\section*{Landau states of a two-valley quantum well on a cylinder}

\subsection*{Model and conventions}

Non-interacting electrons of charge $-e$, with $e>0$, occupy one subband of a model AlAs quantum well at zero temperature and without disorder. The model has two uncoupled parabolic valleys and no Zeeman energy. Valley 1 has masses $(m_x,m_y)=(m_l,m_t)$ and its minimum at $\varepsilon_1=0$. Valley 2 has $(m_x,m_y)=(m_t,m_l)$ and its minimum at $\varepsilon_2=\Delta\ge0$. The masses $m_l=1.0\,m_e$ and $m_t=0.2\,m_e$, with $m_e$ the free-electron mass, are assumed, and all numbers below belong to the model.

The plane is closed into a cylinder: $x$ runs along the axis without bound, and the envelope function is periodic in $y$ with circumference $L$. A uniform field $B>0$ points along the local normal $\hat z=\hat x\times\hat y$. An axial flux $\Phi$, counted as the circulation of its vector potential along $+y$, adds $\Phi/L$ to $A_y$. In valley $v$,
\begin{equation}\label{eq:H}
\mathcal H=\frac{p_x^2}{2m_x}+\frac{(p_y+eA_y)^2}{2m_y}+\varepsilon_v,\qquad
\mathbf A=\left(0,\;Bx+\frac{\Phi}{L},\;0\right).
\end{equation}
The magnetic length is $\ell=\sqrt{\hbar/eB}$ and the flux quantum is $\Phi_0=h/e$.

\subsection*{Result}

\textbf{States.} With $N=0,1,2,\dots$, integer $j$ and $k_j=2\pi j/L$, the eigenfunctions are
\begin{equation}\label{eq:psi}
\psi_{Nj}=\frac{e^{ik_jy}}{\sqrt L}\,\varphi_N(x-X_j),\qquad
\varphi_N(u)=\frac{H_N(u/a)\,e^{-u^2/2a^2}}{\sqrt{2^NN!\sqrt\pi\,a}},
\end{equation}
where $H_N$ is a Hermite polynomial. The energies and the width $a$ are
\begin{equation}\label{eq:E}
E_N=\varepsilon_v+\hbar\omega_c\left(N+\tfrac12\right),\qquad
\omega_c=\frac{eB}{\sqrt{m_xm_y}},\qquad
a=\ell\left(\frac{m_y}{m_x}\right)^{1/4}.
\end{equation}
The centres and their spacing $d$ are
\begin{equation}\label{eq:X}
X_j=-k_j\ell^2-\frac{\Phi}{BL}=-d\left(j+\frac{\Phi}{\Phi_0}\right),\qquad
d=\frac{2\pi\ell^2}{L}.
\end{equation}

\textbf{Degeneracy.} A level is the set of all $j$ for one $N$, one spin and one valley. Its number of states per area, and the filling factor at total electron density $n$, are
\begin{equation}\label{eq:nu}
n_B=\frac{1}{Ld}=\frac{eB}{h},\qquad \nu=\frac{n}{n_B}=\frac{nh}{eB}.
\end{equation}

\textbf{Flux shift.} One flux quantum moves every orbital by one spacing towards $-x$:
\begin{equation}\label{eq:shift}
X_j(\Phi+\Phi_0)=X_j(\Phi)-d=X_{j+1}(\Phi).
\end{equation}
If $\nu$ levels are full and the others empty, slow insertion of $\Phi_0$ carries a charge $Q$ along $+x$ through any ring of fixed $x$. This charge and the Hall conductivity, defined by $J_x=\sigma_{xy}E_y$ for the mean current density and electric field, are
\begin{equation}\label{eq:Q}
Q=\nu e,\qquad \sigma_{xy}=-\nu\,\frac{e^2}{h}.
\end{equation}

\subsection*{Question}

The reference state has $B=5$ T, $L=1000$ nm, $\Phi=0$, $\Delta=0$ and $\nu=4$, so that $N=0$ is full for both spins and both valleys. At fixed $n$, what are the sign and size of the response to each of these changes, made one at a time?
\begin{enumerate}
\item[(a)] The field is raised to 6.25 T.
\item[(b)] The circumference is doubled.
\item[(c)] The mass $m_l$ is doubled.
\item[(d)] The valley offset $\Delta$ is raised to the assumed values 0.5 meV and 2 meV.
\item[(e)] The flux is raised slowly by $\Phi_0$.
\end{enumerate}
In (a) to (d), ground states are compared.

\subsection*{Predictions by reasoning}

(a) By \eqref{eq:nu}, the strip of area $Ld$ belonging to one orbital encloses one flux quantum of the normal field. A stronger field therefore packs the orbitals closer: $d$ and $\nu$ fall as $1/B$, and $n_B$ rises as $B$. The confinement along $x$ stiffens, so $\hbar\omega_c$ rises as $B$ and the widths fall as $B^{-1/2}$.

(b) The allowed $k_j$ become twice as dense, so $d$ halves. The area $Ld$ stays the same, and with it $n_B$ and $\nu$. Energies and widths contain no $L$ and do not change.

(c) A centre is the point where the kinetic momentum $\hbar k_j+eA_y$ vanishes. This condition contains no mass, so $d$, $n_B$ and $\nu$ stay fixed. In valley 1, $m_l$ is the inertia along $x$, and the orbital narrows by the factor $2^{-1/4}$. In valley 2, a larger $m_l$ softens the confining parabola, and the orbital widens by $2^{1/4}$. In both, $\hbar\omega_c$ falls by the factor $2^{-1/2}$.

(d) The offset lifts valley 2 rigidly and leaves all orbitals unchanged. Its full $N=0$ levels approach the empty $N=1$ levels of valley 1. The gap shrinks, closes at $\Delta=\hbar\omega_c$, and reopens with all electrons in valley 1.

(e) The flux increases the kinetic momentum at every $x$, so its zero moves towards $-x$. The displacement is $d$ in both valleys, whatever their widths, and each of the four full levels passes one electron through a ring.

\subsection*{Proof of the result}

The Hamiltonian \eqref{eq:H} commutes with $p_y$, so the eigenfunctions can be taken as $e^{iky}\varphi(x)$. Periodicity requires $k=k_j$. The second term of \eqref{eq:H} then becomes
\begin{equation}\label{eq:square}
\frac{(\hbar k_j+eBx+e\Phi/L)^2}{2m_y}
=\frac{e^2B^2}{2m_y}(x-X_j)^2
=\tfrac12m_x\omega_c^2(x-X_j)^2,
\end{equation}
with $X_j=-\hbar k_j/eB-\Phi/BL$. Since $\Phi_0/BL=2\pi\ell^2/L$, this is \eqref{eq:X}, and \eqref{eq:shift} follows by substitution. The motion along $x$ is that of a harmonic oscillator of mass $m_x$ and frequency $\omega_c$, whose squared length is
\begin{equation}
a^2=\frac{\hbar}{m_x\omega_c}=\ell^2\sqrt{\frac{m_y}{m_x}}.
\end{equation}
Its eigenfunctions and eigenvalues give \eqref{eq:psi} and \eqref{eq:E}.

The energy does not depend on $j$. A length $W$ of the cylinder contains $W/d$ centres of each level, to within one. Dividing by the area $LW$ and letting $W\to\infty$ gives \eqref{eq:nu}.

While $\Phi$ varies, $j$, spin and valley are conserved. For fixed values of these labels the spectrum is non-degenerate with spacing $\hbar\omega_c$, so the adiabatic theorem preserves $N$ in the limit of slow insertion. Let $F(s)=\int_{-\infty}^{s}\varphi_N^2\,du$. An electron in orbital $j$ lies at $x<x_0$ with probability $F(x_0-X_j)$. By \eqref{eq:shift}, a full level increases the number of electrons on that side by the telescoping sum
\begin{equation}
\lim_{M\to\infty}\sum_{j=-M}^{M}\bigl[F(x_0-X_{j+1})-F(x_0-X_j)\bigr]=F(\infty)-F(-\infty)=1.
\end{equation}
Thus $\nu$ electrons cross towards $-x$, which is a charge $Q=\nu e$ along $+x$. For an insertion time $T$, the mean current density is $J_x=Q/LT$, and Faraday's law gives the mean field $E_y=-\Phi_0/LT$. Their ratio is $-Q/\Phi_0$, which completes \eqref{eq:Q}.

\subsection*{Calculation of the responses}

In the reference state $\ell=11.5$ nm and $n=4836\ \mu\mathrm{m}^{-2}$. Equations \eqref{eq:E} to \eqref{eq:nu} give the following values, where $a_1$ and $a_2$ are the widths in the two valleys.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $d$ (nm) & $n_B$ ($\mu\mathrm{m}^{-2}$) & $\nu$ & $\hbar\omega_c$ (meV) & $a_1$ (nm) & $a_2$ (nm)\\
\hline
Reference & 0.827 & 1209 & 4 & 1.29 & 7.67 & 17.2\\
(a) & 0.662 & 1511 & 3.20 & 1.62 & 6.86 & 15.3\\
(b) & 0.414 & 1209 & 4 & 1.29 & 7.67 & 17.2\\
(c) & 0.827 & 1209 & 4 & 0.915 & 6.45 & 20.4\\
\hline
\end{tabular}
\end{center}

(a) The degeneracy and the cyclotron energy rise by 25\%. The spacing and the filling factor fall by 20\%, and both widths by 10.6\%. The four lowest levels are now partly empty.

(b) The spacing falls by 0.414 nm, and the other entries are unchanged.

(c) The cyclotron energy falls by 29.3\%. The widths respond with opposite signs: $a_1$ falls by 15.9\% and $a_2$ rises by 18.9\%.

(d) Measured from $\hbar\omega_c/2$, the energies are $0,\hbar\omega_c,2\hbar\omega_c,\dots$ in valley 1 and $\Delta,\Delta+\hbar\omega_c,\dots$ in valley 2. Each belongs to two spins, so $\nu=4$ fills the lowest two. The gap to the next is
\begin{equation}
G=\begin{cases}
\hbar\omega_c-\Delta, & 0\le\Delta\le\hbar\omega_c,\\
\min(\Delta-\hbar\omega_c,\;\hbar\omega_c), & \Delta\ge\hbar\omega_c.
\end{cases}
\end{equation}
At $\Delta=0.5$ meV the gap has fallen from 1.29 meV to 0.794 meV, and the valleys remain equally populated. At $\Delta=2$ meV the levels have crossed, the gap is 0.706 meV, and a density of $2418\ \mu\mathrm{m}^{-2}$ has passed from valley 2 to valley 1.

The gap $G$, plotted against $\Delta$ at $B=5$ T and $\nu=4$ with the two offsets above marked, falls linearly to zero at $\Delta=\hbar\omega_c=1.29$ meV and then reopens with all electrons in valley 1. Beyond $\Delta=2\hbar\omega_c=2.59$ meV it stays at $\hbar\omega_c$, because the lowest empty level is then $N=2$ of valley 1, which the offset does not move.

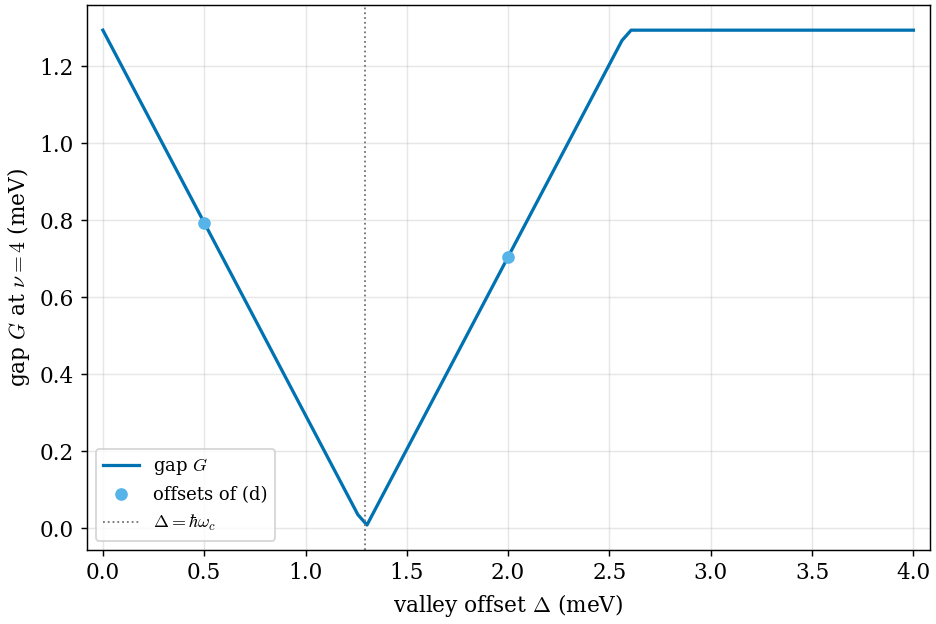

(e) Every orbital moves by 0.827 nm towards $-x$, which is 10.8\% of $a_1$ and 4.82\% of $a_2$. The number of electrons crossing a ring is $nLd=4$, so $Q=4e$ and $\sigma_{xy}=-4e^2/h$. The same charge is carried after change (b), (c) or (d), because each leaves four levels full. For $\Delta<\hbar\omega_c$ each valley supplies two of the four electrons, and for $\Delta>\hbar\omega_c$ valley 1 supplies all four.